\section*{Chudley--Elliott line width for jump diffusion}

A nucleus that jumps at random between the sites of a crystal scatters neutrons incoherently into a line centred on zero energy transfer. The shape and width of this line follow from the jump vectors and the mean residence time.

\subsection*{Conventions and premises}

The neutron goes from wave vector $\mathbf k_i$ and energy $E_i$ to $\mathbf k_f$ and $E_f$. The transfers are $\mathbf Q=\mathbf k_i-\mathbf k_f$ and $E=E_i-E_f$, and $Q=|\mathbf Q|$. For a nucleus at $\mathbf r(t)$ the intermediate scattering function $I$ and the self scattering function $S_s$ are defined by
\begin{equation}\label{eq:def}
I(\mathbf Q,t)=\left\langle e^{i\mathbf Q\cdot[\mathbf r(t)-\mathbf r(0)]}\right\rangle ,\qquad
S_s(\mathbf Q,E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}I(\mathbf Q,t)\,e^{-iEt/\hbar}\,dt .
\end{equation}
In the first Born approximation, for $N$ equivalent nuclei with uncorrelated, randomly oriented spins and bound incoherent cross section $\sigma_{\rm inc}$, Van Hove's formula gives the incoherent scattering as
\begin{equation}
\frac{d^2\sigma}{d\Omega\,dE_f}=N\,\frac{\sigma_{\rm inc}}{4\pi}\,\frac{k_f}{k_i}\,S_s(\mathbf Q,E).
\end{equation}
A width means a half width at half maximum in energy. The Lorentzian of unit area and width $\Gamma$ is
\begin{equation}\label{eq:lor}
L(E;\Gamma)=\frac1\pi\,\frac{\Gamma}{E^2+\Gamma^2},\qquad L(E;0)=\delta(E).
\end{equation}
An overbar denotes the average over all directions of $\mathbf Q$ at fixed $Q$. The results hold under four premises.

\begin{enumerate}
\item[P1.] The nucleus is a classical point particle that rests on the sites $\mathbf R+\mathbf d_\mu$ of a rigid, infinite crystal. Here $\mathbf R$ runs over a Bravais lattice with reciprocal lattice vectors $\mathbf G$, so that $e^{i\mathbf G\cdot\mathbf R}=1$, and $\mu=1,\dots,m$ labels the sublattices.
\item[P2.] From each site of sublattice $\mu$ there are $z$ allowed jumps $\mathbf l_{\mu j}$, all of length $l$. The reverse of an allowed jump is allowed, and any two sites are joined by a chain of jumps.
\item[P3.] Jumps take no time. Each allowed jump occurs with probability $1/(z\tau)$ per unit time, independently of earlier jumps and of other particles. The probability of staying on a site for a time $t$ is then $e^{-t/\tau}$, and $\tau$ is the mean residence time.
\item[P4.] The process is stationary, with probability $1/m$ for each sublattice.
\end{enumerate}

\subsection*{Statements}

\textbf{Theorem 1 (Bravais lattice).} Let $m=1$ and write $\mathbf l_j$ for the jumps.

(a) The line is a single Lorentzian, $S_s(\mathbf Q,E)=L(E;\Gamma(\mathbf Q))$, with the Chudley--Elliott width
\begin{equation}\label{eq:ce}
\Gamma(\mathbf Q)=\frac{\hbar}{z\tau}\sum_{j=1}^{z}\left(1-e^{-i\mathbf Q\cdot\mathbf l_j}\right)
=\frac{\hbar}{z\tau}\sum_{j=1}^{z}\left(1-\cos\mathbf Q\cdot\mathbf l_j\right).
\end{equation}

(b) If the set of jumps has cubic symmetry, then as $Ql\to0$
\begin{equation}\label{eq:diff}
\Gamma=\hbar DQ^2+O(Q^4),\qquad D=\frac{l^2}{6\tau},
\end{equation}
and $D$ is the self-diffusion coefficient.

(c) The width has the periodicity of the reciprocal lattice, and it vanishes if and only if $\mathbf Q$ is a reciprocal lattice vector.

(d) The width averaged over direction is
\begin{equation}\label{eq:avg}
\overline{\Gamma}(Q)=\frac{\hbar}{\tau}\left(1-\frac{\sin Ql}{Ql}\right).
\end{equation}
The averaged line $\overline{S_s}$ has the wings $\overline\Gamma/(\pi E^2)$. It is itself a Lorentzian if and only if $\Gamma$ is independent of direction at the given $Q$.

\medskip
\textbf{Theorem 2 (several sublattices).} For any $m$ define the $m\times m$ jump matrix
\begin{equation}\label{eq:matrix}
\Lambda_{\mu\nu}(\mathbf Q)=\delta_{\mu\nu}-\frac1z\sum_{j:\,\mu\to\nu}e^{-i\mathbf Q\cdot\mathbf l_{\mu j}},
\end{equation}
where the sum covers the jumps from a site of sublattice $\mu$ that end on sublattice $\nu$. This matrix is Hermitian, with eigenvalues $0\le\lambda_k\le2$ and orthonormal eigenvectors $v_k$. With the column vector $u=(1,\dots,1)^{\mathsf T}/\sqrt m$,
\begin{equation}\label{eq:multi}
S_s=\sum_{k=1}^{m}w_k\,L(E;\Gamma_k),\qquad \Gamma_k=\frac{\hbar\lambda_k}{\tau},\qquad w_k=|v_k^\dagger u|^2 .
\end{equation}
The weights add up to 1, and the weighted mean width is
\begin{equation}\label{eq:mean}
\Gamma_{\rm w}\equiv\sum_k w_k\Gamma_k=\frac{\hbar}{mz\tau}\sum_{\mu=1}^{m}\sum_{j=1}^{z}\left(1-\cos\mathbf Q\cdot\mathbf l_{\mu j}\right).
\end{equation}
Its directional average $\overline{\Gamma_{\rm w}}$ equals the right-hand side of \eqref{eq:avg}.

\medskip
\textbf{Theorem 3 (tetrahedral sites of a bcc crystal).} Let the particle jump between nearest-neighbour tetrahedral sites of a body-centred cubic crystal with cube edge $a$. Then $m=6$, $z=4$ and $l=a/\sqrt8$.

(a) As $Q\to0$ in any direction, one Lorentzian has the weight $1-O(Q^4)$, and its width obeys \eqref{eq:diff} with $D=l^2/(6\tau)=a^2/(48\tau)$.

(b) At a reciprocal lattice vector $\mathbf G$ of the host, one width vanishes, and the resulting elastic line has the weight
\begin{equation}\label{eq:el}
w_{\rm el}(\mathbf G)=\Bigl|\frac16\sum_{\mu=1}^{6}e^{i\mathbf G\cdot\mathbf d_\mu}\Bigr|^2 .
\end{equation}

(c) For $\mathbf Q$ along a cube axis the line is $w_-L(E;\Gamma_-)+w_+L(E;\Gamma_+)$, where, with $q=Qa/4$,
\begin{equation}\label{eq:axis}
\Gamma_\pm=\frac{\hbar}{4\tau}\,(3\pm s),\qquad
w_\pm=\frac12\left(1\mp\frac{1+8\cos q}{3s}\right),\qquad
s=\sqrt{1+8\cos^2q}.
\end{equation}

\subsection*{The master equation}

Let $P(\mathbf r,t)$ be the probability that the particle is on the site $\mathbf r$ of sublattice $\mu$ at a time $t\ge0$. By P3 it leaves this site at the total rate $1/\tau$. By P2 the jumps into the site are the reverses of the jumps out of it, so they start from the $z$ sites $\mathbf r+\mathbf l_{\mu j}$, each at the rate $1/(z\tau)$. The balance of gain and loss is
\begin{equation}\label{eq:master}
\frac{\partial P(\mathbf r,t)}{\partial t}=\frac{1}{z\tau}\sum_{j=1}^{z}\left[P(\mathbf r+\mathbf l_{\mu j},t)-P(\mathbf r,t)\right].
\end{equation}
Equal occupation of all sites makes the right-hand side vanish, in agreement with P4. Since the probabilities are non-negative and add up to 1, the lattice Fourier sums of both sides converge absolutely and may be rearranged.

Negative times follow from stationarity. Shifting both time arguments in \eqref{eq:def} by $t$ gives
\begin{equation}\label{eq:neg}
I(\mathbf Q,-t)=\left\langle e^{i\mathbf Q\cdot[\mathbf r(0)-\mathbf r(t)]}\right\rangle=I(\mathbf Q,t)^* .
\end{equation}

\subsection*{Proof of Theorem 1}

\emph{(a) Line shape.} All sites are equivalent by translation, so the particle may start at the origin. Then
\begin{equation}
I(\mathbf Q,t)=\sum_{\mathbf R}P(\mathbf R,t)\,e^{i\mathbf Q\cdot\mathbf R},\qquad I(\mathbf Q,0)=1 .
\end{equation}
Multiply \eqref{eq:master} by $e^{i\mathbf Q\cdot\mathbf R}$ and sum over $\mathbf R$. Because $\mathbf R'=\mathbf R+\mathbf l_j$ runs over the same lattice as $\mathbf R$, each gain term becomes
\begin{equation}\label{eq:shift}
\sum_{\mathbf R}P(\mathbf R+\mathbf l_j,t)\,e^{i\mathbf Q\cdot\mathbf R}
=e^{-i\mathbf Q\cdot\mathbf l_j}\sum_{\mathbf R'}P(\mathbf R',t)\,e^{i\mathbf Q\cdot\mathbf R'}
=e^{-i\mathbf Q\cdot\mathbf l_j}\,I(\mathbf Q,t).
\end{equation}
Hence $\partial I/\partial t=-(\Gamma/\hbar)I$, with $\Gamma$ given by the first sum in \eqref{eq:ce}. By P2 the jumps come in pairs $\pm\mathbf l_j$, whose sines cancel. This gives the second sum and shows that $\Gamma$ is real, with $0\le\Gamma\le2\hbar/\tau$. The solution is real, and \eqref{eq:neg} extends it to all times:
\begin{equation}\label{eq:decay}
I(\mathbf Q,t)=e^{-\Gamma|t|/\hbar}.
\end{equation}
For $\Gamma>0$ the integral in \eqref{eq:def}, split at $t=0$, is
\begin{equation}\label{eq:ft}
S_s=\frac{1}{2\pi\hbar}\left(\frac{\hbar}{\Gamma+iE}+\frac{\hbar}{\Gamma-iE}\right)=\frac1\pi\,\frac{\Gamma}{E^2+\Gamma^2}.
\end{equation}
This falls to half its peak value at $E=\pm\Gamma$. For $\Gamma=0$ one has $I=1$ and $S_s=\delta(E)$, as in \eqref{eq:lor}.

\emph{(b) Small $Q$.} Taylor's theorem gives $0\le x^2/2-(1-\cos x)\le x^4/24$ for real $x$. Apply this to each term of \eqref{eq:ce}, with $|\mathbf Q\cdot\mathbf l_j|\le Ql$. In Cartesian components $\alpha,\beta$ the result is
\begin{equation}\label{eq:tensor}
0\le\hbar\sum_{\alpha\beta}D_{\alpha\beta}Q_\alpha Q_\beta-\Gamma\le\frac{\hbar}{\tau}\,\frac{(Ql)^4}{24},\qquad
D_{\alpha\beta}=\frac{1}{2z\tau}\sum_j l_{j\alpha}l_{j\beta}.
\end{equation}
The tensor $D_{\alpha\beta}$ has the trace $l^2/(2\tau)$. With cubic symmetry, the twofold rotations about the cube axes remove its off-diagonal elements, and the threefold rotations make its diagonal elements equal. Each diagonal element is then one third of the trace, $D=l^2/(6\tau)$, which proves \eqref{eq:diff}. Differentiating \eqref{eq:def} and \eqref{eq:decay} twice with respect to $\mathbf Q$ gives
\begin{equation}
\left\langle|\mathbf r(t)-\mathbf r(0)|^2\right\rangle=-\nabla_{\mathbf Q}^2I\,\Big|_{\mathbf Q=0}=6D|t| ,
\end{equation}
which is Einstein's definition of the self-diffusion coefficient.

\emph{(c) Zeros.} Each $\mathbf l_j$ is a lattice vector, so $e^{-i\mathbf G\cdot\mathbf l_j}=1$. Therefore $\Gamma(\mathbf Q+\mathbf G)=\Gamma(\mathbf Q)$ and $\Gamma(\mathbf G)=\Gamma(0)=0$. Conversely, the terms of the cosine sum in \eqref{eq:ce} are non-negative, so $\Gamma=0$ requires every $\mathbf Q\cdot\mathbf l_j$ to be a multiple of $2\pi$. By P2 every lattice vector is a sum of jumps. It follows that $e^{i\mathbf Q\cdot\mathbf R}=1$ for all $\mathbf R$, so $\mathbf Q$ belongs to the reciprocal lattice.

\emph{(d) Directional average.} Take the polar axis along $\mathbf l_j$ and let $\xi$ be the cosine of the polar angle of $\mathbf Q$. Then
\begin{equation}\label{eq:sinc}
\overline{\cos\mathbf Q\cdot\mathbf l_j}=\frac12\int_{-1}^{1}\cos(Ql\xi)\,d\xi=\frac{\sin Ql}{Ql}.
\end{equation}
This is the same for all $z$ jumps, and \eqref{eq:avg} follows. The product $E^2L(E;\Gamma)$ is bounded by $\Gamma/\pi$ and tends to that value as $|E|\to\infty$. By dominated convergence the limit commutes with the average, so $E^2\,\overline{S_s}\to\overline\Gamma/\pi$.

If $\overline{S_s}$ is a Lorentzian, these wings fix its width as $\overline\Gamma$, and its Fourier transform must be $e^{-\overline\Gamma|t|/\hbar}$. Jensen's inequality for the strictly convex exponential gives, however,
\begin{equation}
\overline{I}=\overline{e^{-\Gamma|t|/\hbar}}\;\ge\;e^{-\overline\Gamma|t|/\hbar},
\end{equation}
with equality at $t\ne0$ if and only if $\Gamma$ is the same in all directions. This completes the proof.

\subsection*{Proof of Theorem 2}

Split the average in \eqref{eq:def} according to the sublattice $\mu$ on which the particle is found at time $t$. Let $P(\mathbf r,t\,|\,\mathbf d_\kappa)$ be the solution of \eqref{eq:master} that starts on the site $\mathbf d_\kappa$. By P4 each of the $m$ starting sublattices has probability $1/m$, so
\begin{equation}
I=\sum_\mu f_\mu,\qquad
f_\mu(\mathbf Q,t)=\frac1m\sum_{\kappa=1}^{m}\;\sum_{\mathbf r\in\mu}P(\mathbf r,t\,|\,\mathbf d_\kappa)\,e^{i\mathbf Q\cdot(\mathbf r-\mathbf d_\kappa)} .
\end{equation}
At $t=0$ the single term with $\mathbf r=\mathbf d_\kappa=\mathbf d_\mu$ survives, and $f_\mu=1/m$. For the column vector $f$ this means $f(0)=u/\sqrt m$, while $I=\sqrt m\,u^\dagger f$.

Now shift the summation variable as in \eqref{eq:shift}. If the jump $\mathbf l_{\mu j}$ ends on sublattice $\nu$, the site $\mathbf r+\mathbf l_{\mu j}$ runs over that sublattice, and the gain term becomes $e^{-i\mathbf Q\cdot\mathbf l_{\mu j}}f_\nu$. The master equation turns into $\tau\,\partial f/\partial t=-\Lambda f$, with $\Lambda$ from \eqref{eq:matrix}. For $t\ge0$ therefore
\begin{equation}\label{eq:expm}
I(\mathbf Q,t)=u^\dagger e^{-\Lambda t/\tau}u .
\end{equation}

Each jump $\mathbf l$ from $\mu$ to $\nu$ has the partner $-\mathbf l$ from $\nu$ to $\mu$. Hence $\Lambda_{\nu\mu}=\Lambda_{\mu\nu}^*$, and the spectral theorem supplies real eigenvalues and an orthonormal basis $v_k$. Each row of the difference between $\Lambda$ and the unit matrix is made of $z$ terms of modulus $1/z$, so Gershgorin's theorem gives $|\lambda_k-1|\le1$. Expanding $u$ in the $v_k$ and using \eqref{eq:neg} yields
\begin{equation}
I(\mathbf Q,t)=\sum_k|v_k^\dagger u|^2\,e^{-\lambda_k|t|/\tau}.
\end{equation}
Transforming each term by \eqref{eq:ft} proves \eqref{eq:multi}.

The same expansion gives the moments
\begin{equation}\label{eq:mom}
\sum_k w_k=u^\dagger u=1,\qquad \sum_k w_k\lambda_k=u^\dagger\Lambda u,\qquad \sum_k w_k\lambda_k^2=|\Lambda u|^2 .
\end{equation}
The quantity $u^\dagger\Lambda u$ is the sum of all elements of $\Lambda$ divided by $m$. In this sum each jump occurs together with its reverse, so the sines cancel and \eqref{eq:mean} results. All $mz$ jumps have length $l$, so \eqref{eq:sinc} applies to each of them and gives the directional average.

\subsection*{Proof of Theorem 3}

\emph{Geometry.} Measure positions in units of $a/4$. The host atoms then lie at the integer triples whose entries are all 0 or all 2 modulo 4. The tetrahedral sites are the triples that consist, modulo 4, of one odd number, one 0 and one 2. There are twelve in the cube and hence six in the primitive cell, for which we take
\begin{equation}\label{eq:sites}
\begin{aligned}
\mathbf d_1&=(1,0,2), & \mathbf d_3&=(2,1,0), & \mathbf d_5&=(0,2,1),\\
\mathbf d_2&=(3,0,2), & \mathbf d_4&=(2,3,0), & \mathbf d_6&=(0,2,3).
\end{aligned}
\end{equation}
Every site has an odd coordinate sum, so the difference of two sites has an even one. The shortest possible differences are thus of the type $(1,1,0)$, with length $l=\sqrt2\,a/4=a/\sqrt8$.

Such a step ends on a site if it changes the odd coordinate by $\pm1$, making it 0 or 2 modulo 4, and also changes by $\pm1$ the even coordinate that had this value. The two choices of sign give $z=4$. Reducing each end point to \eqref{eq:sites} by a host translation gives the jump $\mathbf n_{\mu\nu}$ from sublattice $\mu$ (row) to sublattice $\nu$ (column), where $\bar1$ stands for $-1$:
\begin{equation}\label{eq:jumps}
\begin{array}{c|cccccc}
 &1&2&3&4&5&6\\ \hline
1& & &\bar1\bar10&\bar110&101&10\bar1\\
2& & &1\bar10&110&\bar101&\bar10\bar1\\
3&110&\bar110& & &0\bar1\bar1&0\bar11\\
4&1\bar10&\bar1\bar10& & &01\bar1&011\\
5&\bar10\bar1&10\bar1&011&0\bar11& & \\
6&\bar101&101&01\bar1&0\bar1\bar1& &
\end{array}
\end{equation}
No row contains a vector together with its negative, so the sites do not form a Bravais lattice and Theorem 2 is needed. With $\mathbf q=a\mathbf Q/4$, the jump matrix has $\Lambda_{\mu\mu}=1$ and $\Lambda_{\mu\nu}=-\frac14e^{-i\mathbf q\cdot\mathbf n_{\mu\nu}}$ at the filled places of \eqref{eq:jumps}; its other elements are zero.

Each of the twelve vectors of type $(1,1,0)$ appears twice in \eqref{eq:jumps}. The cosines of the four vectors $(\pm1,\pm1,0)$ add up to $4\cos q_x\cos q_y$, and likewise in the other two planes. Equation \eqref{eq:mean} therefore becomes
\begin{equation}\label{eq:meantet}
\Gamma_{\rm w}=\frac\hbar\tau\left[1-\frac13\left(\cos q_x\cos q_y+\cos q_y\cos q_z+\cos q_z\cos q_x\right)\right].
\end{equation}

\emph{Spectrum at $\mathbf Q=0$.} Group the sublattices into the pairs $(1,2)$, $(3,4)$ and $(5,6)$. Each sublattice is linked to the four outside its own pair. The vector $u$ thus has the eigenvalue 0. The three vectors that are antisymmetric within one pair and zero elsewhere have the eigenvalue 1. Vectors that are constant on each pair and have zero sum span two dimensions and have the eigenvalue $3/2$. This accounts for all six eigenvalues, and the eigenvalue 0 is simple.

\emph{(a) Small $Q$.} The components of $\Lambda u$ are
\begin{equation}
(\Lambda u)_\mu=\frac{1}{4\sqrt6}\sum_{\nu}\left(1-e^{-i\mathbf q\cdot\mathbf n_{\mu\nu}}\right),
\end{equation}
with $\nu$ running over the four filled places of row $\mu$. The vectors in each row of \eqref{eq:jumps} add up to zero, so the term linear in $\mathbf q$ vanishes and $\Lambda u=O(Q^2)$. By \eqref{eq:mom}, $\sum_k w_k\lambda_k^2=O(Q^4)$.

The eigenvalues are continuous in $\mathbf Q$, so the upper five exceed $1/2$ for sufficiently small $Q$. Their weights must then be $O(Q^4)$, and the lowest mode has the weight $1-O(Q^4)$. Its width consequently differs from $\Gamma_{\rm w}$ by $O(Q^4)$. Expanding \eqref{eq:meantet} gives
\begin{equation}
\Gamma_{\rm w}=\frac{\hbar}{\tau}\,\frac{|\mathbf q|^2}{3}+O(Q^4)=\hbar\,\frac{a^2}{48\tau}\,Q^2+O(Q^4),
\end{equation}
and $a^2/48=l^2/6$.

\emph{(b) Reciprocal lattice vectors.} A jump from $\mu$ to $\nu$ equals $\mathbf d_\nu-\mathbf d_\mu$ plus a host translation. Adding $\mathbf G$ to $\mathbf Q$ therefore multiplies $\Lambda_{\mu\nu}$ by $e^{i\mathbf G\cdot\mathbf d_\mu}e^{-i\mathbf G\cdot\mathbf d_\nu}$:
\begin{equation}
\Lambda(\mathbf Q+\mathbf G)=U\Lambda(\mathbf Q)U^\dagger,\qquad U_{\mu\nu}=\delta_{\mu\nu}\,e^{i\mathbf G\cdot\mathbf d_\mu}.
\end{equation}
Since $U$ is unitary, $\Lambda(\mathbf G)$ has the same eigenvalues as $\Lambda(0)$. Its single zero mode is $Uu$, whose weight $|u^\dagger Uu|^2$ is \eqref{eq:el}.

\emph{(c) Cube axis.} The set of sites is unchanged by a cyclic permutation of the axes, so it suffices to take $\mathbf q=(q,0,0)$. Introduce the orthonormal vectors
\begin{equation}
e_1=\tfrac{1}{\sqrt2}(1,1,0,0,0,0)^{\mathsf T},\qquad e_2=\tfrac12(0,0,1,1,1,1)^{\mathsf T}.
\end{equation}
In rows 1 and 2 of \eqref{eq:jumps} the four phase factors add up to $4\cos q$. In each of the other rows the two factors in columns 1 and 2 add up to $2\cos q$, and the remaining two equal 1. It follows that
\begin{equation}
\Lambda e_1=e_1-\frac{\cos q}{\sqrt2}\,e_2,\qquad \Lambda e_2=-\frac{\cos q}{\sqrt2}\,e_1+\frac12\,e_2 .
\end{equation}
The plane spanned by $e_1$ and $e_2$ is thus invariant, and it contains $u=(e_1+\sqrt2\,e_2)/\sqrt3$. The other four eigenvectors can be chosen orthogonal to this plane and have zero weight. Within the plane the characteristic equation is
\begin{equation}
\lambda^2-\tfrac32\lambda+\tfrac12\left(1-\cos^2q\right)=0,
\end{equation}
with the roots $\lambda_\pm=(3\pm s)/4$. The first two relations of \eqref{eq:mom}, with \eqref{eq:meantet} at $q_y=q_z=0$, read
\begin{equation}
w_++w_-=1,\qquad \frac34+\frac s4\,(w_+-w_-)=\frac23\,(1-\cos q).
\end{equation}
Hence $w_+-w_-=-(1+8\cos q)/(3s)$, which completes the proof of \eqref{eq:axis}.

\subsection*{Numerical illustration: a model of hydrogen in niobium}

Model a hydrogen atom in bcc Nb as a particle on the six tetrahedral sublattices that obeys P1--P4. Take an assumed cube edge $a$ of 0.33 nm and an assumed residence time $\tau$ of 2 ps; all numbers below belong to this model. The jump length is 0.117 nm, the diffusion coefficient $D=a^2/(48\tau)$ is 1.13 nm$^2$/ns, and the energy scale $\hbar/\tau$ is 0.329 meV.

Let $\mathbf Q$ lie along $[100]$ with $Q=2\pi\eta/a$, so that $q=\pi\eta/2$ and $Ql=\sqrt2\,q$. The table lists the two widths and the weight $w_-$ from \eqref{eq:axis}, the mean width \eqref{eq:meantet}, its directional average \eqref{eq:avg} at the same $Q$, and the diffusion law \eqref{eq:diff}. All widths are in meV.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$\eta$ & $Q$ (nm$^{-1}$) & $\Gamma_-$ & $\Gamma_+$ & $w_-$ & $\Gamma_{\rm w}$ & $\overline{\Gamma_{\rm w}}$ & $\hbar DQ^2$\\
\hline
$1/4$ & 4.76 & 0.0166 & 0.477 & 0.9998 & 0.0167 & 0.0167 & 0.0169\\
$1/2$ & 9.52 & 0.0629 & 0.431 & 0.9962 & 0.0643 & 0.0636 & 0.0677\\
$1$ & 19.0 & 0.165 & 0.329 & 0.6667 & 0.219 & 0.211 & 0.271\\
$3/2$ & 28.6 & 0.0629 & 0.431 & 0.1529 & 0.375 & 0.348 & 0.609\\
$2$ & 38.1 & 0 & 0.494 & 0.1111 & 0.439 & 0.401 & 1.08\\
\hline
\end{tabular}
\end{center}

At $\eta=1/4$ the narrow component carries nearly all the weight, and its width lies 1.7 per cent below $\hbar DQ^2$.

Equation \eqref{eq:axis} splits the line along $[100]$ into two Lorentzians, whose widths are plotted against $\eta$ together with the mean width $\Gamma_{\rm w}$ and the diffusion law, for $a$ = 0.33 nm and $\tau$ = 2 ps. The narrow width $\Gamma_-$ follows $\hbar DQ^2$ only at small $Q$, passes through a maximum of 0.165 meV at $\eta=1$ and vanishes again at the reciprocal lattice point $\eta=2$. The mean width keeps rising and moves from $\Gamma_-$ towards $\Gamma_+$, because the weight passes to the broad component.

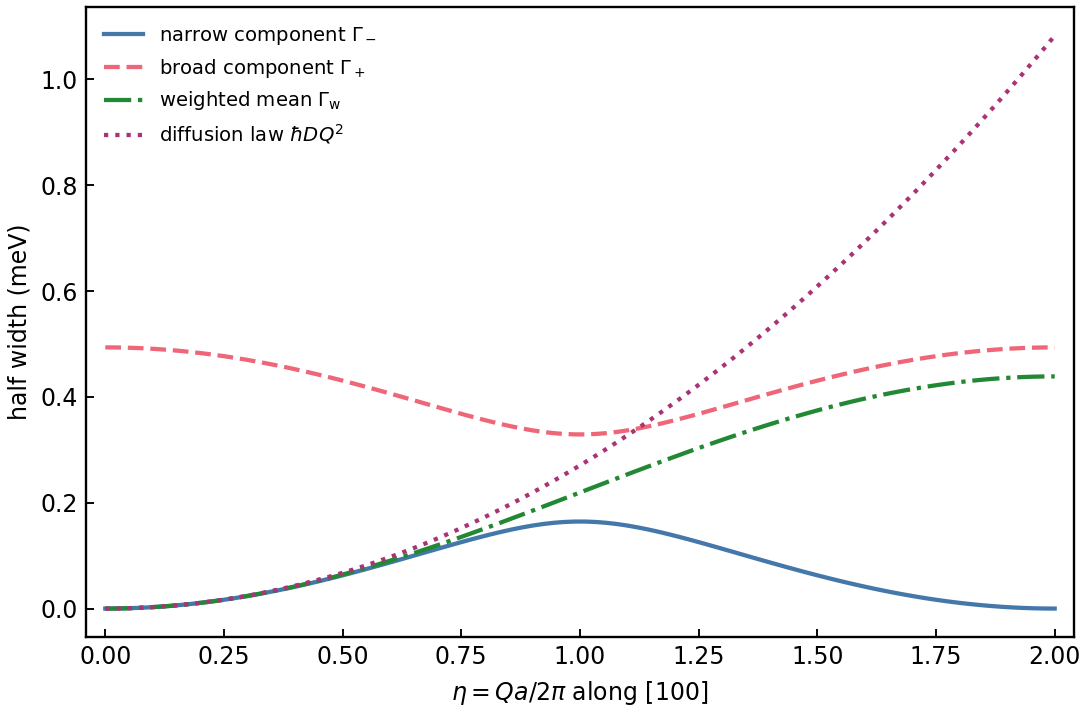

At $\eta=1$ the widths are $\hbar/(2\tau)$ and $\hbar/\tau$, with the weights $2/3$ and $1/3$. With $\epsilon=E\tau/\hbar$ the line is
\begin{equation}
S_s=\frac{\tau}{3\pi\hbar}\left(\frac{1}{\epsilon^2+1/4}+\frac{1}{\epsilon^2+1}\right).
\end{equation}
The bracket equals 5 at the peak, and setting it equal to $5/2$ gives $20\epsilon^4+9\epsilon^2-5=0$. The positive root is 0.569, so the half width of the whole line is 0.187 meV, smaller than the mean width of 0.219 meV.

At $\eta=2$, the reciprocal lattice point $(200)$, the phase factors in \eqref{eq:el} are $-1$ for sublattices 1 and 2 and $+1$ for the other four. The elastic weight is therefore $1/9$, in agreement with \eqref{eq:axis} at $q=\pi$. The remaining $8/9$ of the intensity forms a Lorentzian of half width $3\hbar/(2\tau)$, which is 0.494 meV.